# Padé spectrum decomposition of the Fermi and Bose functions

## 1. Premises and conventions

I want to replace the Fermi and Bose functions by finite sums of simple poles, obtain the positions and weights from one symmetric eigenvalue problem, and bound the error on the real axis.

The temperature $T$ is positive. For an energy $E$ and a chemical potential $\mu$ I write $x=(E-\mu)/k_BT$ and define

$$
f(x)=\frac{1}{e^{x}+1},\qquad g(x)=\frac{1}{1-e^{-x}} .
$$

In this convention the Bose occupation number is $g(x)-1=1/(e^x-1)$, so its decomposition follows from that of $g$ by changing the constant $+\tfrac12$ to $-\tfrac12$.

I abbreviate $z=x/2$ and $y=z^2=x^2/4$. Multiplying the numerator and denominator of $f$ by $e^{-z}$, and those of $g$ by $e^{z}$, gives $f=\tfrac12-\tfrac12\tanh z$ and $g=\tfrac12+\tfrac12\coth z$. I separate the constant and, for bosons, the pole at the origin:

$$
f(x)=\frac12-\frac{x}{4}R^{\mathrm F}(y),\qquad
g(x)=\frac1x+\frac12+\frac{x}{4}R^{\mathrm B}(y), \tag{1}
$$

$$
R^{\mathrm F}=\frac{\tanh z}{z},\qquad R^{\mathrm B}=\frac{z\coth z-1}{z^2}. \tag{2}
$$

Both functions in (2) are even in $z$ and analytic at $z=0$, so they are power series in $y$. I write $R$ for either of them.

For an integer $N\ge1$, the $[N-1/N]$ Padé approximant of $R$ is a ratio $P/Q$ of polynomials in $y$ with $\deg P\le N-1$, $\deg Q\le N$ and $Q(0)\neq0$, such that

$$
R(y)-\frac{P(y)}{Q(y)}=O(y^{2N}). \tag{3}
$$

There is at most one such rational function. If $P/Q$ and $\tilde P/\tilde Q$ both satisfy (3), then $P\tilde Q-\tilde PQ$ is $O(y^{2N})$. It is also a polynomial of degree at most $2N-1$, so it vanishes identically. It is therefore enough to construct one ratio with these properties.

## 2. One recurrence for both statistics

For integers $m\ge0$ I introduce the series

$$
u_m(y)=\sum_{k=0}^{\infty}\frac{y^k}{2^k\,k!\,(2m+2k-1)!!},\qquad (-1)!!=1 . \tag{4}
$$

By the ratio test each converges for all complex $y$, and each is positive for $y\ge0$. Since $2^kk!\,(2k-1)!!=(2k)!$ and $2^kk!\,(2k+1)!!=(2k+1)!$, the first two are

$$
u_0=\cosh z,\qquad u_1=\frac{\sinh z}{z}.
$$

For $m\ge1$, the coefficient of $y^k$ in $(2m-1)u_m+y\,u_{m+1}$ is

$$
\frac{(2m-1)+2k}{2^k\,k!\,(2m+2k-1)!!}=\frac{1}{2^k\,k!\,(2m+2k-3)!!},
$$

where the term $2k$ comes from shifting the summation index in $y\,u_{m+1}$. The right side is the coefficient of $y^k$ in $u_{m-1}$. Hence

$$
u_{m-1}=(2m-1)\,u_m+y\,u_{m+1}. \tag{5}
$$

The case $m=1$ gives $u_2=(u_0-u_1)/y$. Comparing with (2), I find $R^{\mathrm F}=u_1/u_0$ and $R^{\mathrm B}=u_2/u_1$. The Bose problem is thus the Fermi problem with the index shifted by one.

To treat them together I set $s=0$ for fermions and $s=1$ for bosons, and define $v_m=u_{m+s}$ and

$$
b_m=2m-1+2s=\begin{cases}2m-1 & \text{(Fermi)},\\ 2m+1 & \text{(Bose)}.\end{cases} \tag{6}
$$

Then, for both statistics,

$$
v_{m-1}=b_m v_m+y\,v_{m+1},\qquad R=\frac{v_1}{v_0},\qquad v_0(0)=1 . \tag{7}
$$

Dividing the recurrence by $v_m$ shows that the ratios $r_m=v_m/v_{m-1}$ obey $r_m=1/(b_m+y\,r_{m+1})$. Repeated substitution, starting from $R=r_1$, generates the continued fraction

$$
R=\cfrac{1}{b_1+\cfrac{y}{b_2+\cfrac{y}{b_3+\cdots}}}\, .
$$

I do not assume that it converges. The remainder after a finite number of levels is computed next.

## 3. The truncated fraction is the Padé approximant

By the Euler–Wallis recurrences, the fraction cut off after $b_m$ equals $P_m/Q_m$, where

$$
P_m=b_mP_{m-1}+yP_{m-2},\qquad Q_m=b_mQ_{m-1}+yQ_{m-2} \tag{8}
$$

for $m\ge2$, with $P_0=0$, $P_1=1$, $Q_0=1$ and $Q_1=b_1$.

**Degrees.** All $b_m$ are positive, so no cancellation occurs in (8). By induction, for $m\ge1$ the polynomials have positive coefficients, and

$$
\deg P_m=\left\lfloor\frac{m-1}{2}\right\rfloor,\qquad
\deg Q_m=\left\lfloor\frac m2\right\rfloor,\qquad
Q_m(0)=b_1b_2\cdots b_m .
$$

**Leading coefficients.** In $Q_{2k}$ and in $P_{2k+1}$ the highest power comes from the second term of (8), so these polynomials inherit the leading coefficient 1 from $Q_0$ and $P_1$. In $P_{2k}$ the first term contributes $b_{2k}$ to the highest power, and the second contributes the leading coefficient of $P_{2k-2}$. The leading coefficient of $P_{2N}$ is therefore

$$
\sum_{k=1}^{N}b_{2k}=\sum_{k=1}^{N}(4k-1+2s)=N(2N+1+2s)=N\,b_{N+1}. \tag{9}
$$

**Remainder.** I claim that

$$
Q_mv_1-P_mv_0=(-y)^m\,v_{m+1}. \tag{10}
$$

For $m=0$ both sides are $v_1$. For $m=1$ the left side is $b_1v_1-v_0$, which is $-y\,v_2$ by (7). For $m\ge2$ the left side obeys the recurrence (8), because it is a linear combination of $P_m$ and $Q_m$ with coefficients independent of $m$. If (10) holds for the two preceding indices, the left side equals

$$
b_m(-y)^{m-1}v_m+y(-y)^{m-2}v_{m-1}
=(-y)^{m-1}\,(b_mv_m-v_{m-1})=(-y)^m v_{m+1},
$$

where the last step is (7) again. This completes the induction.

Now I take $m=2N$, write $R_N=P_{2N}/Q_{2N}$, and divide (10) by $v_0Q_{2N}$:

$$
R-R_N=\frac{y^{2N}\,v_{2N+1}}{v_0\,Q_{2N}} . \tag{11}
$$

The denominator does not vanish at $y=0$, so the remainder is $O(y^{2N})$. The degrees of $P_{2N}$ and $Q_{2N}$ are $N-1$ and $N$. By the uniqueness shown in Section 1, $R_N$ is the $[N-1/N]$ Padé approximant.

I define $f_N$ and $g_N$ by putting $R_N$ in place of $R$ in (1). They differ from $f$ and $g$ by terms of order $x^{4N+1}$.

## 4. The approximant as a resolvent

To locate the poles I turn (8) into a recurrence for determinants. Let $D=\mathrm{diag}(b_1,\dots,b_{2N})$, let $K$ be the $2N\times2N$ matrix with ones on the two diagonals adjacent to the main diagonal and zeros elsewhere, and put

$$
J(z)=D+izK .
$$

Let $\Delta_m$ be the determinant of the leading $m\times m$ block of $J$. Expansion along the last row of that block gives

$$
\Delta_m=b_m\Delta_{m-1}-(iz)^2\Delta_{m-2}=b_m\Delta_{m-1}+y\,\Delta_{m-2},
$$

with $\Delta_0=1$ and $\Delta_1=b_1$. These are the recurrence and starting values of $Q_m$, so $\det J=Q_{2N}$.

The determinant of the block with rows and columns $2,\dots,m$ obeys the same recurrence. It starts from 1 at $m=1$, where the block is empty, and from $b_2$ at $m=2$. These are $P_1$ and $P_2$, so the cofactor of the entry $J_{11}$ is $P_{2N}$. Cramer's rule then gives $R_N=(J^{-1})_{11}$.

Because $D$ is positive, I can factor it out symmetrically:

$$
J=D^{1/2}\,(1+iz\Lambda)\,D^{1/2},\qquad \Lambda=D^{-1/2}KD^{-1/2}.
$$

The matrix $\Lambda$ is real, symmetric, tridiagonal and independent of $z$. Its nonzero entries are

$$
\Lambda_{m,m+1}=\Lambda_{m+1,m}=\frac{1}{\sqrt{b_mb_{m+1}}},\qquad m=1,\dots,2N-1 . \tag{12}
$$

On inverting $J$, each of the two outer factors contributes $b_1^{-1/2}$ to the first diagonal entry, and

$$
R_N=\frac{1}{b_1}\left[(1+iz\Lambda)^{-1}\right]_{11}. \tag{13}
$$

## 5. The spectrum of the matrix

By the spectral theorem, $\Lambda$ has real eigenvalues and an orthonormal basis of real eigenvectors. I need three further facts.

**The eigenvalues are simple, and every eigenvector has a nonzero first component.** Row $m$ of $\Lambda c=\varepsilon c$ determines $c_{m+1}$ from the preceding components, because $\Lambda_{m,m+1}\ne0$. Thus $c_1=0$ forces $c=0$. Two independent eigenvectors with the same eigenvalue could be combined into a nonzero one with $c_1=0$, which is impossible.

**The eigenvalues come in opposite pairs.** Let $S=\mathrm{diag}(1,-1,1,\dots)$. Every nonzero entry of $\Lambda$ connects an odd index with an even one, so $S\Lambda S=-\Lambda$. If $c$ belongs to $\varepsilon$, then $Sc$ belongs to $-\varepsilon$ and has the same norm and the same first component.

**Zero is not an eigenvalue.** Since the diagonal vanishes, the leading minors of $\Lambda$ satisfy $d_m=-d_{m-2}/(b_{m-1}b_m)$ with $d_0=1$. Hence

$$
\det\Lambda=\frac{(-1)^N}{b_1b_2\cdots b_{2N}}\neq0 .
$$

The spectrum therefore consists of $N$ pairs $\pm\varepsilon_j$, which I order as $\varepsilon_1>\dots>\varepsilon_N>0$. Let $w_j>0$ be the square of the first component of the normalised eigenvector belonging to $\varepsilon_j$. Completeness of the eigenvectors gives $2\sum_jw_j=1$.

## 6. Poles and weights

I expand (13) in the eigenvectors and combine the two members of each pair:

$$
R_N=\frac1{b_1}\sum_{j=1}^{N}w_j\left(\frac{1}{1+iz\varepsilon_j}+\frac{1}{1-iz\varepsilon_j}\right)
=\frac{2}{b_1}\sum_{j=1}^{N}\frac{w_j}{1+z^2\varepsilon_j^2}.
$$

With $z=x/2$, the denominator is $(\varepsilon_j^2/4)(x^2+4/\varepsilon_j^2)$. Consequently

$$
\frac x4R_N=\sum_{j=1}^{N}\frac{2\eta_j\,x}{x^2+\xi_j^2},\qquad
\xi_j=\frac{2}{\varepsilon_j},\qquad
\eta_j=\frac{w_j}{b_1\varepsilon_j^2}. \tag{14}
$$

Inserting this in (1) gives the Padé spectrum decomposition:

$$
\boxed{\;f_N(x)=\frac12-\sum_{j=1}^{N}\frac{2\eta_j\,x}{x^2+\xi_j^2},\qquad
g_N(x)=\frac1x+\frac12+\sum_{j=1}^{N}\frac{2\eta_j\,x}{x^2+\xi_j^2}\;} \tag{15}
$$

Here the $\varepsilon_j$ in (14) are the positive eigenvalues of the $2N\times2N$ matrix (12), built with $b_m=2m-1$ for $f_N$ and with $b_m=2m+1$ for $g_N$. By Section 5, the poles $x=\pm i\xi_j$ are simple and purely imaginary, and all weights $\eta_j$ are positive. Since

$$
\frac{2x}{x^2+\xi_j^2}=\frac{1}{x-i\xi_j}+\frac{1}{x+i\xi_j},
$$

the residue at either member of a pair is $-\eta_j$ for $f_N$ and $+\eta_j$ for $g_N$.

**Weights from eigenvalues.** Let $\tilde\Lambda$ be $\Lambda$ without its first row and column. The first two arguments of Section 5 apply to it unchanged. Its dimension $2N-1$ is odd, so it has one zero eigenvalue and $N-1$ pairs $\pm\tilde\varepsilon_k$. Factoring the cofactor of $J_{11}$ in the same way as $J$ gives

$$
P_{2N}=b_2\cdots b_{2N}\prod_{k=1}^{N-1}\left(1+y\,\tilde\varepsilon_k^{\,2}\right).
$$

The zeros of $P_{2N}$ thus lie at $x^2=-\zeta_k^2$, with $\zeta_k=2/\tilde\varepsilon_k$. I know the zeros of both polynomials, the leading coefficient (9) of $P_{2N}$, and the leading coefficient 1 of $Q_{2N}$. Converting from $y$ to $x^2$ supplies a factor 4, because the denominator has one more factor than the numerator, and so

$$
\frac x4R_N=N\,b_{N+1}\,x\,\frac{\prod_{k=1}^{N-1}(x^2+\zeta_k^2)}{\prod_{k=1}^{N}(x^2+\xi_k^2)} . \tag{16}
$$

I multiply (14) and (16) by $(x^2+\xi_j^2)/x$ and let $x^2\to-\xi_j^2$:

$$
\eta_j=\frac{N\,b_{N+1}}{2}\,
\frac{\prod_{k=1}^{N-1}(\zeta_k^2-\xi_j^2)}{\prod_{k\ne j}(\xi_k^2-\xi_j^2)} . \tag{17}
$$

**Sum rules.** Comparing the $1/x$ terms of (14) and (16) at large $x$ gives the first relation below. The second follows from $\eta_j/\xi_j^2=w_j/4b_1$ and $\sum_jw_j=\tfrac12$:

$$
\sum_{j=1}^{N}\eta_j=\frac{N\,b_{N+1}}{2},\qquad
\sum_{j=1}^{N}\frac{\eta_j}{\xi_j^2}=\frac{1}{8b_1}.
$$

**The lowest order by hand.** For $N=1$ the eigenvalues are $\pm1/\sqrt{b_1b_2}$ and the eigenvectors are $(1,\pm1)/\sqrt2$. Then $w_1=\tfrac12$, $\xi_1^2=4b_1b_2$ and $\eta_1=b_2/2$, so

$$
f_1=\frac12-\frac{3x}{x^2+12}=\frac12-\frac x4+\frac{x^3}{48}+O(x^5),
$$

$$
g_1=\frac1x+\frac12+\frac{5x}{x^2+60}=\frac1x+\frac12+\frac{x}{12}-\frac{x^3}{720}+O(x^5).
$$

These agree with the expansions of $f$ and $g$ through $x^3$, as (11) requires.

## 7. An error bound on the real axis

The Padé condition concerns the neighbourhood of $x=0$, whereas an energy integral needs control over a whole interval. I obtain it from (11) and the identity

$$
v_0=Q_mv_m+y\,Q_{m-1}v_{m+1},\qquad m\ge1 .
$$

For $m=1$ this is (7). Substituting $v_m=b_{m+1}v_{m+1}+y\,v_{m+2}$ and using (8) turns the identity for $m$ into the identity for $m+1$.

For real $x$ I have $y\ge0$, and both terms on the right are non-negative. Taking $m=2N+1$ gives $v_0\ge Q_{2N+1}v_{2N+1}$. Then (11) yields

$$
0\le R-R_N\le\frac{y^{2N}}{Q_{2N}Q_{2N+1}} .
$$

By (1), each of $|f-f_N|$ and $|g-g_N|$ is at most

$$
\delta_N(x)=\frac{|x|}{4}\,\frac{y^{2N}}{Q_{2N}(y)\,Q_{2N+1}(y)}, \tag{18}
$$

evaluated with the appropriate $b_m$. I draw three consequences.

1. Both polynomials in (18) have degree $N$ and positive coefficients, so each ratio $y^N/Q$ increases with $y$. Thus $\delta_N$ increases with $|x|$, and the single number $\delta_N(X)$ bounds the error throughout $|x|\le X$.

2. Since $b_m\ge m$, I have $Q_m\ge m!$ for $y\ge0$. Hence $\delta_N(X)\le (X/2)^{4N+1}/[2\,(2N)!\,(2N+1)!]$, which tends to zero as $N\to\infty$. The error vanishes uniformly on every bounded real interval.

3. Since $0<R_N\le R$, the value $f_N(x)$ lies between $f(x)$ and $\tfrac12$. The approximant underestimates occupations below $\mu$ and overestimates them above $\mu$. At fixed $N$, (15) gives $f_N\to\tfrac12$ as $|x|\to\infty$, so I have to choose $N$ for the energy range in use.

## 8. The Fermi contour integral

I assume independent electrons with a density of states $\rho(E)\ge0$ per atom, spin included. It vanishes outside a bounded interval $[E_0,E_1]$ and has a finite total weight $n_{\mathrm{tot}}=\int\rho\,dE$. The number of electrons per atom and the Green function at complex energy $\omega$ are

$$
n=\int\rho(E)\,f\!\left(\frac{E-\mu}{k_BT}\right)dE,\qquad
G(\omega)=\int\frac{\rho(E)}{\omega-E}\,dE .
$$

From its definition, $G$ is analytic off the band, satisfies $G(\omega^*)=G(\omega)^*$, and behaves as $n_{\mathrm{tot}}/\omega$ at large $|\omega|$.

Let $n_N$ be the first integral with $f_N$ in place of $f$. As a function of $\omega$, the approximant has poles at $\omega_j=\mu+i\xi_jk_BT$ and at $\omega_j^*$, each with residue $-\eta_jk_BT$. I choose an anticlockwise contour $C$ that encloses the band and none of these poles. Cauchy's formula, applied under the energy integral, gives

$$
n_N=\frac{1}{2\pi i}\oint_C f_N\!\left(\frac{\omega-\mu}{k_BT}\right)G(\omega)\,d\omega .
$$

Now I enlarge $C$ to a circle whose radius tends to infinity. On it $f_N\to\tfrac12$, so the same expression taken over the circle equals $n_{\mathrm{tot}}/2$. By the residue theorem, this is $n_N$ plus the residues at the $2N$ poles that were crossed:

$$
\frac{n_{\mathrm{tot}}}{2}=n_N-k_BT\sum_{j=1}^{N}\eta_j\left[G(\omega_j)+G(\omega_j^*)\right].
$$

Therefore

$$
n_N=\frac{n_{\mathrm{tot}}}{2}+2k_BT\sum_{j=1}^{N}\eta_j\,\mathrm{Re}\,G(\mu+i\xi_jk_BT). \tag{19}
$$

The occupation of the whole band is obtained from $N$ values of $G$ off the real axis. Because $\rho\ge0$, I can integrate the bound of Section 7 against it:

$$
|n-n_N|\le n_{\mathrm{tot}}\,\delta_N(X),\qquad
X=\frac{\max\left(|E_0-\mu|,\,|E_1-\mu|\right)}{k_BT}. \tag{20}
$$

Equations (19) and (20) hold for every $T>0$ and every non-negative density of states of finite weight and bounded support.

## 9. Numerical illustration: a model band for bulk aluminium

I model the conduction electrons of bulk aluminium by one parabolic band with its bottom at $E_0=0$. The chemical potential is held at an assumed value $\mu=$ 12 eV, and the number of states below $\mu$ is an assumed $n_0=$ 3 per atom. I end the band at the vacuum level, $E_1=W=\mu+\phi$, where $\phi=$ 4.31 eV is the compiled work function of Al(100) (Tran 2019). The results below belong to this model.

The density of states and its total weight are

$$
\rho(E)=\frac{3n_0}{2\mu^{3/2}}\sqrt E\quad(0\le E\le W),\qquad
n_{\mathrm{tot}}=n_0\left(\frac W\mu\right)^{3/2}.
$$

In the integral for $G$ I substitute $E=t^2$ and use $2t^2/(\omega-t^2)=-2+2\omega/(\omega-t^2)$. For $\mathrm{Im}\,\omega>0$, with the principal branches of the root and the logarithm, this gives

$$
G(\omega)=\frac{3n_0}{2\mu^{3/2}}\left[\sqrt\omega\,\ln\frac{\sqrt\omega+\sqrt W}{\sqrt\omega-\sqrt W}-2\sqrt W\right]. \tag{21}
$$

At $T=$ 300 K the thermal energy is 25.85 meV. The band holds $n_{\mathrm{tot}}=$ 4.754 states per atom. Its bottom is the edge farther from $\mu$, so $X=\mu/k_BT=$ 464.2.

I take $N=$ 30. Equation (18) gives $\delta_N(X)=$ 2.5 × 10⁻⁷. Before any value of $G$ is computed, (20) therefore guarantees an error of at most 1.2 × 10⁻⁶ electrons per atom.

Diagonalising (12) with $b_m=2m-1$ and applying (14), I obtain the poles and weights, five of which are listed here. The third column compares them with the poles of $f$ itself, which lie where $e^x=-1$, at $x=\pm i(2j-1)\pi$, and have residue $-1$.

| $j$ | $\xi_j$ | $\xi_j/[(2j-1)\pi]$ | $\eta_j$ |
|---|---|---|---|
| 1 | 3.1416 | 1.0000 | 1.0000 |
| 10 | 59.690 | 1.0000 | 1.0000 |
| 20 | 124.38 | 1.0152 | 1.3815 |
| 25 | 217.84 | 1.4151 | 5.9384 |
| 30 | 2330.6 | 12.5735 | 741.5045 |

The first and tenth poles reproduce the positions and residues of those of $f$ to the printed digits. The last lies 60.2 eV from the real axis, a distance larger than the band width.

Inserting all the poles and (21) into (19), and comparing with a direct quadrature of $\rho f$ along the real axis, I find

- from the pole sum, $n_N=$ 3.000017169 electrons per atom;
- from the quadrature, $n=$ 3.000017177 electrons per atom.

The difference is $n-n_N=$ 8.2 × 10⁻⁹ electrons per atom, within the bound (20). Its positive sign means that the underestimate of the occupations below $\mu$ outweighs the overestimate above $\mu$. At fixed $\mu$ the thermal change of the electron number is $n-n_0=$ 1.72 × 10⁻⁵ per atom, so 30 evaluations of the Green function determine this change with a guaranteed error below a tenth of its size.

The bound $\delta_N$ of (18) runs just above the exact error $|f-f_N|$ from (11) over many orders of magnitude, as the figure shows for $N=$ 10, 20 and 30. Both grow with $|x|$ and fall rapidly as poles are added. At the bottom of the model band, $|x|=X=$ 464.2, the bound for $N=$ 30 exceeds the exact error by a factor of only 1.6.

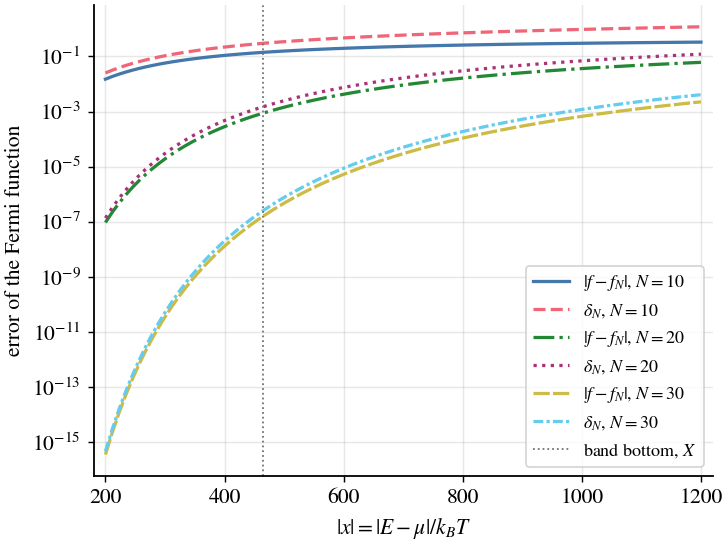

